Retained dose when an implant sputters away its own surface

An ion beam that implants a dopant also removes the surface through which the dopant enters. Two different quantities then carry the unit atoms per area: the fluence F, which counts the ions that have arrived, and the retained dose Q, which counts the dopant atoms still in the solid. This tutorial derives Q for a Gaussian range distribution and shows how a wrong integration limit turns Q into F.

MODEL AND CONVENTIONS

The setting is 20 keV Sb⁺ into Ge at F = 2 × 10¹⁶ cm⁻². It is treated as a model system with these assumed parameters:

- host atom density N = 4.4 × 10²² cm⁻³ (assumed)
- projected range Rp = 12 nm (assumed)
- range straggle s = 5 nm (assumed)
- sputter yield Y = 5 host atoms per incident ion (assumed)

All doses and concentrations below are results of this model.

The premises are:

1. Y, N, Rp and s stay constant during the implant.
2. Implanted atoms add no volume, so a fluence F removes a layer of thickness Δ = FY/N.
3. Implanted atoms stay where they stop until the receding surface reaches them. They then leave with the layer that holds them.
4. Depth x is measured from the current surface, positive into the solid.

An ion stops at depth u below the surface of its own moment with the probability density

g(u) = exp[−(u − Rp)²/(2s²)] / (√(2π) s).

The fraction of this Gaussian that lies shallower than u is

P(u) = ½ {1 + erf[(u − Rp)/(√2 s)]}.

The small part P(0) lies above the surface. By convention, ions in that part count as not implanted.

WRONG ATTEMPT (its final answer is false)

Step 1. Let φ be the fluence received up to some moment during the implant. Between that moment and the end, the surface recedes by (F − φ)Y/N. A point at final depth x was therefore at depth x + (F − φ)Y/N when the ions of the interval dφ arrived. Summing their contributions gives

n(x) = ∫₀^F g(x + (F − φ)Y/N) dφ.

Step 2. Substitute u = x + (F − φ)Y/N, for which dφ = −(N/Y) du. The limits become x + Δ and x, and the minus sign reverses them:

n(x) = (N/Y) [P(x + Δ) − P(x)]
= (N/(2Y)) {erf[(x − Rp + FY/N)/(√2 s)] − erf[(x − Rp)/(√2 s)]}.

Step 3. The erosion depth is Δ = 22.7 nm, which exceeds Rp. "Erosion shifts the profile towards the surface, but a shift does not change its area. The dose is the area under the profile:

Q = ∫ n(x) dx, taken from −∞ to +∞, = (N/Y) Δ = F."

Step 4. "The retained dose is therefore 2 × 10¹⁶ cm⁻². Doubling the fluence will double it to 4 × 10¹⁶ cm⁻²."

THE SYMPTOM

The profile of step 2 can be tested against the answer of step 4. Put x = 0 to obtain the Sb concentration at the current surface:

n(0) = (N/Y) [P(Δ) − P(0)] = 8.59 × 10²¹ cm⁻³.

A further fluence dF removes a layer of thickness (Y/N) dF. That layer takes n(0)(Y/N) dF Sb atoms per area with it. The loss per incoming ion is thus

Y n(0)/N = P(Δ) − P(0) = 0.976 Sb atoms.

One incoming ion adds at most one Sb atom. At the end of this implant, the retained dose can therefore grow by at most 0.0242 atoms per ion. The wrong answer Q = F demands growth by one atom per ion. The two statements contradict each other, although both were drawn from the same profile.

THE FAULTY LINE

Steps 1 and 2 are right. The fault is in step 3, in the lower limit −∞.

With x measured from the current surface, negative x denotes positions outside the present solid: layers already sputtered away and, beyond −Δ, space above the original surface. The formula for n(x) still returns positive values there, because it sums the full Gaussians and takes no account of where the surface lies. Integrating over all x counts every ion that arrived. It gives back F for any erosion depth, and so it carries no information about retention.

The solid occupies x ≥ 0. The correct lower limit is zero.

MENDED DERIVATION

Start from the same profile and integrate over the solid:

Q = ∫₀^∞ n(x) dx = (N/Y) ∫₀^∞ [P(x + Δ) − P(x)] dx.

Write the bracket as [1 − P(x)] − [1 − P(x + Δ)]. Each part has a finite integral up to ∞. In the second part, the shift u = x + Δ moves the lower limit to Δ. The stretch from Δ to ∞ cancels between the two parts, which leaves

Q = (N/Y) ∫₀^Δ [1 − P(u)] du.

To evaluate this integral, define

K(t) = exp(−t²/2)/√(2π) − (t/2) erfc(t/√2).

Differentiation gives K′(t) = −½ erfc(t/√2), since the two terms in t exp(−t²/2) cancel. With t = (u − Rp)/s, the integrand is 1 − P(u) = ½ erfc(t/√2) = −K′(t), and du = s dt. Hence

Q(F) = (N s/Y) { K(−Rp/s) − K[(FY/N − Rp)/s] }.

This is the retained dose under the four premises. Three consequences follow.

Growth rate. Since dΔ/dF = Y/N,

dQ/dF = 1 − P(Δ) = ½ erfc[(FY/N − Rp)/(√2 s)].

The surface balance gives the same rate. Each ion adds 1 − P(0) atoms on average and removes P(Δ) − P(0), and the difference is 1 − P(Δ). This resolves the contradiction found above.

Half-rate point. When the erosion depth equals Rp, the argument of erfc is zero and dQ/dF = ½. From there on, each further ion adds less than half an atom to the retained dose. Linear growth beyond this point is therefore the very thing that the profile forbids.

Saturation. K(t) tends to zero as t → ∞, and K(−t) = t + K(t). The retained dose thus approaches the ceiling

Q∞ = (N/Y) [Rp + s K(Rp/s)].

K is positive, so the ceiling lies slightly above N Rp/Y for the parameters used here. A higher fluence cannot lift it. A higher yield lowers it.

SIZE OF THE ERROR

At F = 2 × 10¹⁶ cm⁻² the mended formula gives

Q = 1.05 × 10¹⁶ cm⁻².

The wrong answer is too high by 9.45 × 10¹⁵ cm⁻². It overstates the retained dose by a factor of 1.90, or by 89.6 percent of the correct value.

The balance of all arriving ions shows where the difference went:

- retained in the solid: 1.05 × 10¹⁶ cm⁻²
- implanted and later sputtered away: 9.29 × 10¹⁵ cm⁻²
- placed above the surface by the Gaussian, not implanted: 1.64 × 10¹⁴ cm⁻²

The model's ceiling is Q∞ = 1.06 × 10¹⁶ cm⁻². The implant has reached 99.76 percent of it. Doubling the fluence adds 2.51 × 10¹³ cm⁻², whereas the linear rule promises another 2 × 10¹⁶ cm⁻².

The next table follows the error through the implant. The linear rule sets the retained dose equal to the fluence in the first column.

Fluence F (cm⁻²) | Erosion depth (nm) | Retained dose Q (cm⁻²) | Q/F (percent)
5 × 10¹⁵ | 5.68 | 4.80 × 10¹⁵ | 95.9
10¹⁶ | 11.4 | 8.52 × 10¹⁵ | 85.2
2 × 10¹⁶ | 22.7 | 1.05 × 10¹⁶ | 52.7
4 × 10¹⁶ | 45.5 | 1.06 × 10¹⁶ | 26.4

The erosion depth reaches Rp at the fluence N Rp/Y = 1.06 × 10¹⁶ cm⁻². The retained dose is then 8.82 × 10¹⁵ cm⁻². The error F − Q grows at the rate P(Δ) per ion. This rate passes ½ at that fluence and approaches 1 afterwards, so each late ion raises the error by nearly one atom.

Fluence F is varied from 0 to 4 × 10¹⁶ cm⁻² in the figure, which compares the retained dose Q(F) with the linear rule at fixed Y = 5, N = 4.4 × 10²² cm⁻³, Rp = 12 nm and s = 5 nm. The retained dose follows the linear rule at first, bends away from it before the erosion depth reaches Rp, and then levels off at the ceiling Q∞. The vertical gap between the two curves is the error F − Q, which keeps growing.

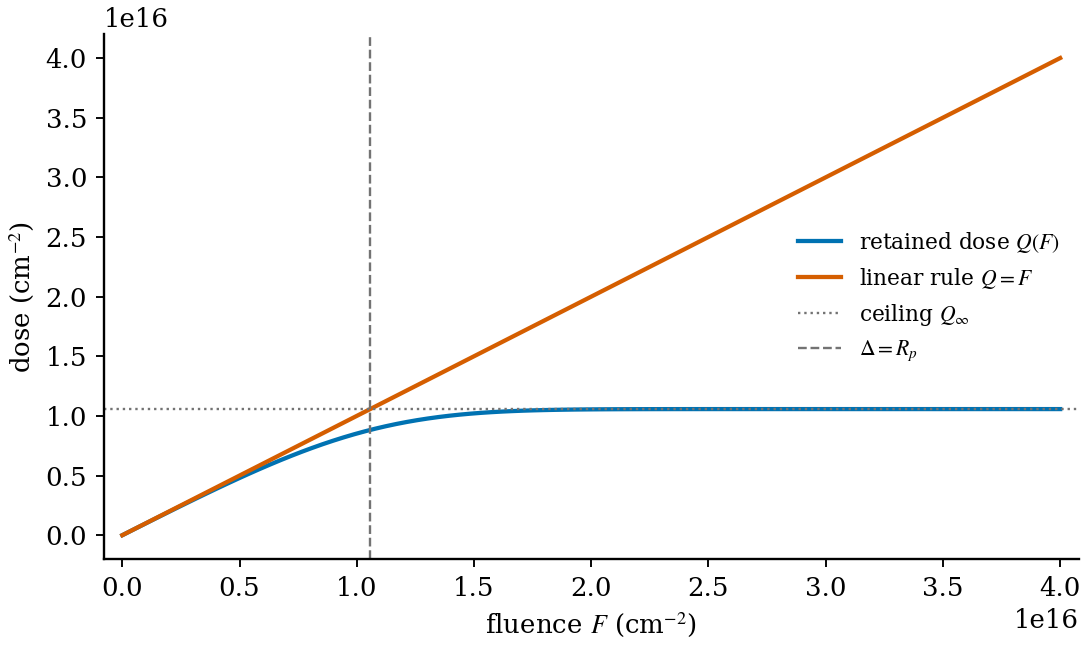

WHERE THE RETAINED ATOMS SIT

The slope of the profile is

dn/dx = (N/Y) [g(x + Δ) − g(x)].

It vanishes where x + Δ and x lie at equal distances on opposite sides of Rp:

x_max = Rp − Δ/2.

For smaller x the slope is positive, and for larger x it is negative, so this is a maximum. It lies inside the solid as long as Δ < 2Rp. Here it lies 0.636 nm below the current surface, with a concentration of 8.60 × 10²¹ cm⁻³. For Δ ≥ 2Rp the highest concentration in the solid is at the surface itself.

The bracket P(x + Δ) − P(x) is less than 1, so the concentration stays below N/Y = 8.80 × 10²¹ cm⁻³ at any fluence. This bound gives a quick check on a calculated profile.

CHOOSING A FLUENCE

Suppose that the model target must retain 8 × 10¹⁵ cm⁻². The linear rule sets F equal to this number, and the target then retains 7.25 × 10¹⁵ cm⁻². Solving Q(F) = 8 × 10¹⁵ cm⁻² with the mended formula gives F = 9.11 × 10¹⁵ cm⁻².

Now suppose that the requirement is 1.5 × 10¹⁶ cm⁻². This exceeds Q∞, so no fluence meets it with these parameters. The linear rule would still return a fluence and give no warning.

The order of work is therefore:

1. Compute Δ = FY/N and compare it with Rp.
2. Compute Q∞ and confirm that the required dose lies below it.
3. Solve Q(F) for the fluence, with the profile integrated from the current surface inward.